# Residual charge under a CCD gate: which way does it move, and how far?

**The question.** A packet of electrons lies evenly under a gate of length $L$ in a large-pixel spectroscopic charge-coupled device (CCD). At time $t=0$ one end is opened to a well that absorbs every electron reaching it, while the other end stays blocked. If the electrons move by diffusion, with coefficient $D$, the fraction still under the gate at late times is

$$\varepsilon=\frac{8}{\pi^2}\,e^{-u},\qquad u=\frac{t}{\tau},\qquad \tau=\frac{4L^2}{\pi^2D}.\tag{1}$$

Start from a gate of 30 µm and change one thing at a time: the length, the transfer time, the temperature, the packet, the condition at either end, or the slope of the channel potential. Does the residual rise or fall, and by what factor?

## In the margin of the formula

**Beside "by diffusion".** Let $n(x,t)$ be the mean number of electrons per unit length, with the blocked end at $x=0$ and the exit at $x=L$. The premises are a channel uniform across its width, a flat potential under the gate, and electrons that do not repel one another and are not trapped, generated or lost by recombination. They are nondegenerate and at the lattice temperature $T$, so the Einstein relation $D=\mu k_BT/q$ holds, with $\mu$ a field-independent mobility and $q>0$ the elementary charge. The particle flux, positive toward the exit, is $J=-D\,\partial n/\partial x$, and conservation of electrons gives

$$\frac{\partial n}{\partial t}=D\frac{\partial^2n}{\partial x^2},\qquad J(0,t)=0,\qquad n(L,t)=0.\tag{2}$$

For a packet of $N$ electrons the residual fraction is $\varepsilon=N^{-1}\int_0^Ln\,dx$.

**Beside the 4 in $\tau$.** Put $\xi=x/L$. The functions $\cos k\xi$ carry no flux at the blocked end, and they vanish at the exit if $k=k_m=(2m+1)\pi/2$, with $m=0,1,2,\dots$ Each decays at the rate $Dk_m^2/L^2=(2m+1)^2/\tau$. The slowest fits a quarter wavelength into the gate, so its wave number is $\pi/(2L)$, and squaring this produces the 4.

**Beside $8/\pi^2$.** The modes are orthogonal on $0\le\xi\le1$, the square of each integrates to $1/2$, and each itself integrates to $(-1)^m/k_m$. A uniform profile of unit height therefore contains mode $m$ with the coefficient $2(-1)^m/k_m$. Counting the electrons in that mode brings in its integral a second time, which gives the weight $2/k_m^2$:

$$\varepsilon=\frac{8}{\pi^2}\sum_{m=0}^{\infty}\frac{e^{-(2m+1)^2u}}{(2m+1)^2}.\tag{3}$$

The weights add up to 1. The prefactor of (1), 0.811, is the share of the packet in the slowest mode; the rest decays at least nine times as fast. Every term of (3) falls as $u$ grows, so a change that raises $u$ lowers the residual at early as well as late times.

**Beside "late".** Relative to the first term of (3), each later term carries a factor no larger than $e^{-8u}$, and their coefficients add up to $\pi^2/8-1$. Hence (3) exceeds (1) by a relative amount of at most

$$\left(\frac{\pi^2}{8}-1\right)e^{-8u}.$$

At $u=1$ this bound is 7.84 × 10⁻⁵, and it falls from there. "Late" will mean $u\ge1$.

**Beside the symbols: the reference case.** Take $T$ = 200 K, a transfer time of 1000 ns and an assumed mobility of 2000 cm²/(V s). All the numbers that follow belong to this model channel. Then $D$ = 34.5 cm²/s, $\tau$ = 106 ns and $u$ = 9.45, and the residual is $\varepsilon$ = 6.38 × 10⁻⁵. A packet of 2000 electrons leaves on average 0.128 of an electron behind.

**Beside the exponent.** A prime will mark a changed case. Each change below leads to a slowest term $\varepsilon'=A'e^{-u'}$, so its effect is the factor

$$\frac{\varepsilon'}{\varepsilon}=\frac{A'}{A}\,e^{u-u'},\qquad A=\frac{8}{\pi^2}.\tag{4}$$

A change can thus act on the weight, which enters in proportion, or on the exponent. For small changes of $L$, $D$ and $t$, differentiation of (1) gives

$$d\ln\varepsilon=u\left(2\,\frac{dL}{L}-\frac{dD}{D}-\frac{dt}{t}\right).\tag{5}$$

Every relative change is multiplied by $u=\ln(A/\varepsilon)$. The more complete the transfer, the more sensitive its residual is, in relative terms, to each of the three quantities.

## Change 1. A longer or a shorter gate

**By reasoning.** Equation (2) contains one time scale, $L^2/D$. Lengthening the gate at fixed $t$ puts the packet at an earlier stage of the same decay, so the residual rises. By (5), an increase of 10 percent should raise $\ln\varepsilon$ by about 1.89, a factor of about 6.6. An equal shortening should divide the residual by about the same factor.

**By calculation.** The weight does not depend on $L$, and $u'=u(L/L')^2$, so

$$\frac{\varepsilon'}{\varepsilon}=\exp\left\{u\left[1-\left(\frac{L}{L'}\right)^2\right]\right\}.$$

A gate of 33 µm multiplies the residual by 5.16, and a gate of 27 µm divides it by 9.18. The gain from shortening exceeds the penalty from lengthening because $1/L^2$ is convex: it rises more on the short side than it falls on the long side.

**Beside the square.** Cover the same distance with two gates of half the length, and suppose that each transfer starts from a uniform packet. Each has the time constant $\tau/4$. If each may leave $\varepsilon/2$, so that together they lose no more than $\varepsilon$, each needs the exponent $u+\ln2$. The two transfers then take $(\tau/2)(u+\ln2)$, or 537 ns in place of 1000 ns.

## Change 2. More time

**By reasoning.** Electrons leave through the exit and none return, so waiting lowers the residual. Once the slowest mode is all that matters, the profile keeps its shape and loses the same fraction in each equal interval. By (5), a small relative increase of $t$ is half as effective as the same relative decrease of $L$.

**By calculation.** An added time $\Delta t$ gives $\varepsilon'/\varepsilon=e^{-\Delta t/\tau}$. Extending the transfer to 1100 ns multiplies the residual by 0.389. Each further factor of ten costs $\tau\ln10$, here 244 ns, whatever late residual one starts from. Solving (1) for the time gives $t=\tau\ln(A/\varepsilon)$: the time needed is logarithmic in the target residual and quadratic in the gate length.

## Change 3. A colder device

**By reasoning.** Temperature enters (2) through $D=\mu k_BT/q$. Cooling lowers the thermal voltage $k_BT/q$, which slows diffusion, but the mobility may change too, so the sign cannot be fixed until its law is given. Assume $\mu\propto T^{-p}$, passing through the reference mobility at the reference temperature. Then $D\propto T^{1-p}$. For $p<1$ the thermal voltage wins and cooling raises the residual. For $p>1$ the mobility wins and cooling lowers it.

**By calculation.** The weight is unchanged, and

$$u'=u\left(\frac{T'}{T}\right)^{1-p},\qquad \frac{d\ln\varepsilon}{d\ln T}=(p-1)\,u.$$

Cool the model to 180 K. With an assumed $p$ = 1.5, the diffusion coefficient rises to 36.3 cm²/s and the residual is multiplied by 0.600. With a constant mobility, $p=0$, the coefficient falls to 31.0 cm²/s and the residual is multiplied by 2.57. At $p=1$ the two effects cancel and the residual stays as it was.

## Change 4. A different packet

**By reasoning.** Equation (2) is linear and homogeneous. Doubling the packet doubles the number left behind and leaves the fraction unchanged; this prediction rests on the premise that the electrons do not repel one another. Rearranging the packet cannot change $\tau$ either, because the decay rates are fixed by the equation and its boundary conditions. It can change the weight. Electrons that start far from the exit should be more likely to remain, so piling them toward the blocked end should raise the residual.

**By calculation.** Let $\langle\cdot\rangle$ denote an average over the initial positions. The slowest mode of $n$ starts with the coefficient $(2N/L)\langle\cos(\pi\xi/2)\rangle$, and the mode integrates to $2L/\pi$ over the gate. Therefore

$$A'=\frac{4}{\pi}\left\langle\cos\frac{\pi\xi}{2}\right\rangle.$$

For the uniform packet the average is $2/\pi$, which returns $8/\pi^2$. For a ramp proportional to $1-\xi$, highest at the blocked end, it is $8/\pi^2$, and the late residual is multiplied by $4/\pi$ = 1.27. For the opposite ramp, proportional to $\xi$, the factor is $2-4/\pi$ = 0.727. The two factors average to 1, as they must, since the two ramps average to the uniform packet.

**Beside the cosine.** The cosine cannot exceed 1, so no initial arrangement raises the slowest term by more than $\pi/2$, the factor reached with every electron at the blocked end. An extra time $\tau\ln(\pi/2)$, or 47.8 ns, makes up for that worst case.

## Change 5. The blocked end opens

**By reasoning.** Let both ends absorb. The uniform packet is symmetric about the middle of the gate and stays so, and no flux crosses that point. Each half is then a gate of length $L/2$ with one blocked and one absorbing end. The residual must fall as it would on halving the gate.

**By calculation.** The weight is still $8/\pi^2$ and $u'=4u$, so $\varepsilon'/\varepsilon=e^{-3u}$, which is 4.9 × 10⁻¹³. By the same symmetry, half of the departing electrons leave backward. The forward well receives the fraction $(1-\varepsilon')/2$ instead of $1-\varepsilon$. Reading the residual as the whole loss of a transfer thus requires the blocked end.

## Change 6. An exit that absorbs imperfectly

**By reasoning.** Replace the absorbing condition by $J(L,t)=s\,n(L,t)$, with a finite exit velocity $s>0$. A flux now needs a nonzero density at the exit, so charge backs up and the residual should rise. The slope there is $-sn/D$, and the tangent to the profile reaches zero a distance $D/s$ beyond the exit. The gate should behave as if it were longer by that distance. For an assumed $s$ = 200000 cm/s the extra length is 1.72 µm, and the formula of Change 1 predicts a factor of 2.72.

**By calculation.** The modes are still $\cos k\xi$, but the new condition selects

$$k\tan k=B,\qquad B=\frac{sL}{D}.$$

The lowest root lies below $\pi/2$ for every finite $B$, so the decay is slower, as predicted. Writing the condition as $k=\pi/2-\arctan(k/B)$ gives $k\simeq(\pi/2)/(1+1/B)$ to first order in $1/B$, which is the wave number of a gate of length $L+D/s$. The weight is the squared integral of the mode divided by the integral of its square:

$$u'=\frac{4k^2}{\pi^2}\,u,\qquad A'=\frac{4\sin^2k}{k\,(2k+\sin2k)}.$$

Here $B$ = 17.4, $k$ = 1.486, $u'$ = 8.45 and $A'$ = 0.851. The exponent contributes a factor of 2.71 and the weight a factor of 1.05, together 2.84. The longer-gate argument captures the first of these and omits the second.

**Beside the omitted modes.** Their weights are positive and add up to less than 1, and their roots all exceed $\pi$. Together they contribute less than $e^{-4u}$, which is 2.1 × 10⁻¹³ of the term kept.

## Change 7. A tilted channel potential

**By reasoning.** Restore the absorbing exit, and let the electrostatic potential rise linearly by $\Delta V$ from the blocked end to the exit. Electrons drift toward higher potential, with the velocity $v=\mu\Delta V/L$, and the flux becomes $J=vn-D\,\partial n/\partial x$. A positive $\Delta V$ should lower the residual and a negative one should raise it. The ratio of drift to diffusion is

$$P=\frac{vL}{D}=\frac{q\,\Delta V}{k_BT},$$

so the scale for the tilt is the thermal voltage, 17.2 mV.

For the size, follow the overlap of $n$ with the old slowest mode, $\phi=\cos(\pi x/2L)$. Two integrations by parts, using $J(0,t)=0$ and $n(L,t)=0$, give

$$\frac{d}{dt}\int_0^Ln\phi\,dx=-\frac1\tau\int_0^Ln\phi\,dx+v\int_0^Ln\frac{d\phi}{dx}\,dx.$$

To first order in $v$, the late profile in the last term may be taken proportional to $\phi$. Since $\phi\,d\phi/dx$ integrates to $-1/2$ and $\phi^2$ to $L/2$, the decay rate becomes $1/\tau+v/L$. The residual should change by about $e^{-vt/L}$. For a tilt of 10 mV, a field of 3.33 V/cm, this predicts a factor of 0.108; for the reverse tilt it predicts 9.23.

**By calculation.** Substitute $n=e^{P\xi/2}w$. The drift term disappears, leaving

$$\frac{\partial w}{\partial t}=\frac{D}{L^2}\left(\frac{\partial^2w}{\partial\xi^2}-\frac{P^2}{4}w\right),$$

with $\partial w/\partial\xi=Pw/2$ at $\xi=0$ and $w=0$ at $\xi=1$. The modes are $\sin k(1-\xi)$, and they decay at the rates $D\Lambda/L^2$, where

$$k\cot k=-\frac P2,\qquad \Lambda=k^2+\frac{P^2}{4}=\frac{k^2}{\sin^2k}.$$

Take $P>-2$, for which the slowest mode has a real root between 0 and $\pi$. On that interval $k\cot k$ falls and $k/\sin k$ rises, so the decay rate grows steadily with $P$. A positive tilt therefore raises the exponent $u'$ above $u$, and a negative one lowers it. Expanding about $k=\pi/2$ gives $\Lambda\simeq\pi^2/4+P$, which is the added rate $v/L$ again.

For the weight, the uniform packet starts as $w\propto e^{-P\xi/2}$, and electrons are counted with the factor $e^{P\xi/2}$. With the root condition, the overlaps of the mode with these two functions are $(ke^{-P/2}+P\sin k)/\Lambda$ and $ke^{P/2}/\Lambda$. Dividing their product by the integral of the squared mode, $(2k-\sin2k)/(4k)$, gives

$$u'=\frac{4\Lambda}{\pi^2}\,u,\qquad A'=\frac{4k^2\left(k+Pe^{P/2}\sin k\right)}{\Lambda^2\,(2k-\sin2k)}.$$

The forward tilt has $P$ = 0.580, $k$ = 1.736 and $A'$ = 0.827, and multiplies the residual by 0.0908. The reverse tilt has $k$ = 1.361 and $A'$ = 0.800, and multiplies it by 7.56. Both factors lie below the first-order estimates, because $\Lambda$ exceeds $\pi^2/4+P$ at both tilts.

The tilt $\Delta V$ runs from reverse to forward in the figure, which shows the factor $\varepsilon'/\varepsilon$ for the reference mobility with $L$ = 30 µm, $T$ = 200 K and $t$ = 1000 ns held fixed. On the logarithmic scale the first-order estimate $e^{-vt/L}$ is a straight line; the slowest-mode result follows it at small tilts and bends below it at large tilts of either sign. A tilt of one thermal voltage, $P=\pm1$, already changes the residual by more than a factor of ten.

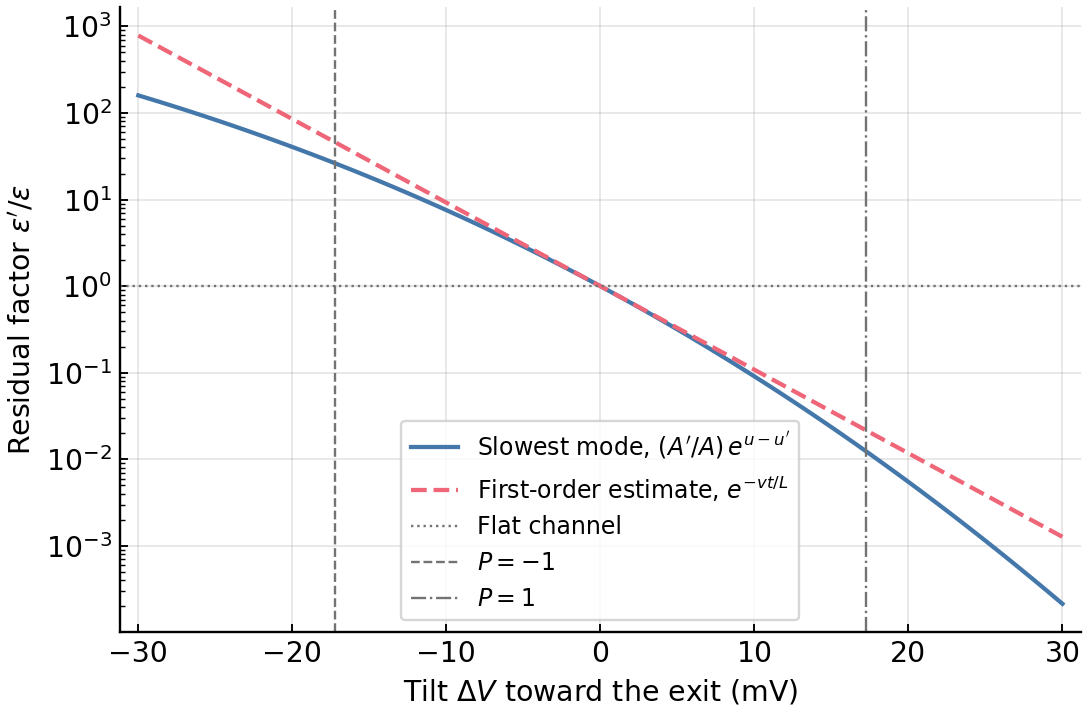

**Beside the omitted modes.** The higher roots again exceed $\pi$. By the Cauchy–Schwarz inequality, the magnitudes of their weights add up to no more than the product of the norms of $e^{-P\xi/2}$ and $e^{P\xi/2}$, which is $(2/P)\sinh(P/2)$. Their contribution is at most this number times $e^{-4u}$, or 6.7 × 10⁻¹² of the term kept for the forward tilt, and a smaller share for the reverse tilt.

## In the margin of the answers

**Beside the factors.** Each response can also be stated as the transfer time that restores the reference residual, $t_*=\tau'\ln(A'/\varepsilon)$, where $\tau'$ is the changed time constant.

| Change | $u'$ | $\varepsilon'/\varepsilon$ | $t_*$ (ns) |
|---|---|---|---|
| None | 9.45 | 1 | 1000 |
| Gate of 33 µm | 7.81 | 5.16 | 1210 |
| Gate of 27 µm | 11.7 | 0.109 | 810 |
| 180 K, $p$ = 1.5 | 9.96 | 0.600 | 949 |
| 180 K, $p=0$ | 8.50 | 2.57 | 1111 |
| Ramp, highest at blocked end | 9.45 | 1.27 | 1026 |
| Finite exit velocity | 8.45 | 2.84 | 1124 |
| Forward tilt | 11.9 | 0.0908 | 798 |
| Reverse tilt | 7.41 | 7.56 | 1273 |

Between the two tilts the residual differs by a factor of 83.3, and the restoring time by a factor of 1.60. The time constant enters the first in an exponent and the second as a multiplier.

**Beside the exponents together.** To first order in the small changes, in $1/B$ and in $P$, the effects add:

$$\frac{\delta u}{u}=\frac{\delta t}{t}-2\,\frac{\delta L}{L}+(1-p)\,\frac{\delta T}{T}-\frac2B+\frac{4P}{\pi^2}.$$

One change can therefore be traded against another. A gate longer by $\delta L$ keeps its time constant if it is given the tilt $P=(\pi^2/2)\,\delta L/L$, which for the gate of 33 µm is 8.50 mV. Without the expansion, the condition is $k/\sin k=(\pi/2)L'/L$ with $P=-2k\cot k$, and the forward tilt that gives the longer gate the reference time constant is 8.32 mV.